# Longest hydrogen line protected by an excess-flow valve

## Setting and conventions

- Hydrogen runs from a gas pad to an epitaxy bay. The excess-flow valve sits at the pad end; the line breaks full-bore at the bay end.
- Line length $L_0$ = 150 m, bore $D$ = 10 mm, area $A=\pi D^2/4$, temperature $T$ = 300 K.
- Absolute pressures: $P_1$ = 800 kPa just after the valve, $P_2$ = 100 kPa at the open end.
- Darcy friction factor: assumed constant, $f$ = 0.02.
- Valve rating: trips at $Q_N$ = 12000 cm³/s of **nitrogen**, measured at inlet conditions $P_1$, $T$ and stated as standard volume at $P_s$ = 101.325 kPa, $T_s$ = 273.15 K.
- Molecular masses: 2.016 amu for H₂, 28.014 amu for N₂. Molar masses: $M_H$, $M_N$.
- Premises: steady isothermal flow of an ideal gas, level line of constant bore, no other draw-off. Inertial pressure loss in the line and the pressure drop across the valve are neglected against the line loss.

## Line relation

Let $G=\dot m/A$ and $\rho=PM/(RT)$. Darcy friction gives

$$\frac{dP}{dx}=-\frac{f}{D}\,\frac{G^2}{2\rho}=-\frac{fG^2RT}{2DMP}.$$

Separate and integrate from $P_1$ to $P_2$ over length $L$:

$$P_1^2-P_2^2=\frac{fLRT\,\dot m^2}{DMA^2}.$$

The break flow $\dot m$ falls as $L$ grows. The valve trips when $\dot m>\dot m_{trip}$, hence only if

$$L<L_{max}=\frac{A^2DM\,(P_1^2-P_2^2)}{fRT\,\dot m_{trip}^2}.$$

Here $\dot m_{trip}$ is the trip mass flow of the gas in the line.

## Wrong attempt

**This attempt is wrong.** It reads the nitrogen rating as a hydrogen standard flow:

$$\dot m_{trip}=\frac{P_sM_H}{RT_s}\,Q_N\qquad\text{(wrong)}$$

- Trip mass flow: 1.08 g/s.
- Longest protected line: 1350 m.
- Wrong conclusion: $L_0$ is shorter, so the line is protected.

## Symptom

The valve closes at a fixed pressure difference across its poppet. Model it with a loss coefficient $\zeta$, referred to $A$ and equal for both gases:

$$\Delta p=\zeta\,\frac{\dot m^2}{2\rho_1A^2},\qquad \rho_1=\frac{P_1M}{RT}.$$

At a given standard flow $Q$, $\dot m\propto MQ$, so $\Delta p\propto MQ^2$. Hydrogen at standard flow $Q_N$ therefore produces the fraction

$$\frac{\Delta p_H}{\Delta p_{trip}}=\frac{M_H}{M_N}$$

of the closing difference, here 0.0720. The valve stays open at the flow that the attempt calls its trip point.

## Faulty line

The fault is the equation for $\dot m_{trip}$. Its factor $P_sM_H/(RT_s)$ correctly converts a hydrogen standard flow to mass flow, but $Q_N$ is not the hydrogen trip flow. The line relation is sound.

## Mended derivation

Equal closing differences require $M_HQ_H^2=M_NQ_N^2$:

$$Q_H=Q_N\sqrt{\frac{M_N}{M_H}}.$$

Convert to mass flow:

$$\dot m_{trip}=\frac{P_sM_H}{RT_s}\,Q_H=\frac{P_sQ_N}{RT_s}\sqrt{M_HM_N}.$$

Insert in the line relation with $M=M_H$:

$$L_{max}=\frac{A^2D\,R\,T_s^2\,(P_1^2-P_2^2)}{f\,T\,M_N\,P_s^2\,Q_N^2}.$$

$M_H$ has cancelled: line loss and valve difference both scale as $\dot m^2/M$. At equal $f$, $\zeta$, $T$ and pressures, the same valve protects the same length for either gas. $M_N$ remains because it belongs to the rating.

## Size of the error

| Quantity | Wrong | Mended |
|---|---|---|
| H₂ trip flow, standard cm³/s | 12000 | 4.47 × 10⁴ |
| H₂ trip flow, g/s | 1.08 | 4.02 |
| Longest protected line, m | 1350 | 97.0 |

The trip flow was too small by the factor $\sqrt{M_N/M_H}$ = 3.73. Since $L_{max}\propto\dot m_{trip}^{-2}$, the length was too large by

$$\frac{L_{wrong}}{L_{max}}=\frac{M_N}{M_H},$$

here 13.9.

**Verdict for the line.** $L_0>L_{max}$: the valve does not trip. The break passes 3.60 × 10⁴ standard cm³/s of hydrogen, above the misread threshold $Q_N$ but below the true threshold $Q_H$. The error turns an unprotected line into an apparently protected one.

The break flow falls below the true threshold $Q_H$ at 97.0 m, but below the misread threshold $Q_N$ only at 1350 m; $L_0$ lies between the two crossings. The plot shows this flow, in standard volume of hydrogen, against line length, with the bore 10 mm, $f$ = 0.02, $T$ = 300 K and the pressures $P_1$ = 800 kPa and $P_2$ = 100 kPa held fixed.

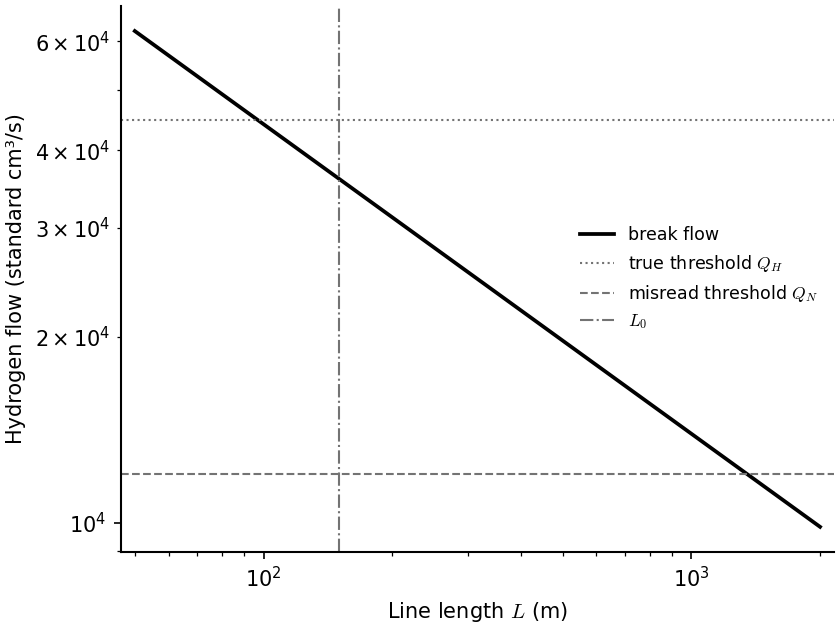

**Outlet check.** At the mended trip flow the exit speed is 634 m/s, below the isothermal choking limit $\sqrt{RT/M_H}$ = 1110 m/s. Setting the outlet pressure to $P_2$ is consistent with this limit.

**Remedy by rating.** Setting $L_{max}>L_0$ gives

$$Q_N'<Q_N\sqrt{\frac{L_{max}}{L_0}}.$$

With the other data unchanged, the nitrogen rating must lie below 9650 standard cm³/s for this break to trip the valve.